You can use it to decide whether more etch runs at the narrow waist would make a prediction good enough. The plot comes from a weighted Arrhenius fit to simulated data for AlN and SiO₂ in KOH. $S$ is the ratio of their etch rates, $S_0$ is its value at the temperature of the waist, and $\Delta E$ is the difference of the activation energies. Say you want to predict $S$ at 20 °C. Go up from there to the upper dashed line, then to the dotted one.

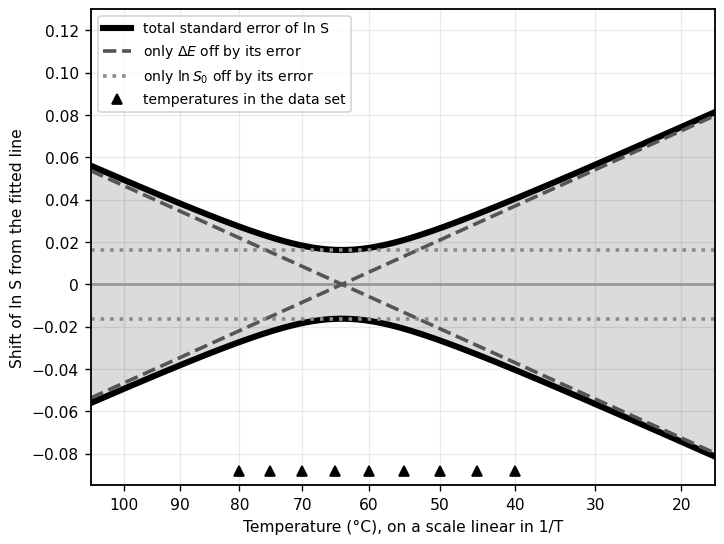

I read about 0.072 and 0.016. The two errors are independent, so they add as squares:

$$\sqrt{0.072^2+0.016^2}\approx 0.074,$$

or about 7 % in $S$, provided the etch mechanism stays the same down there.

Now suppose you add runs at the waist. They pin down the height of the line but have no lever arm on its slope, so the dotted lines move inwards and the dashed ones stay put. Even endless runs there would only take you from 0.074 to 0.072. For 20 °C, you need precise points far from the waist.

Now try 70 °C, where you want $S$ to within 1.5 %. Read the same two lines. Are you there already, and if not, could runs at the waist alone get you there?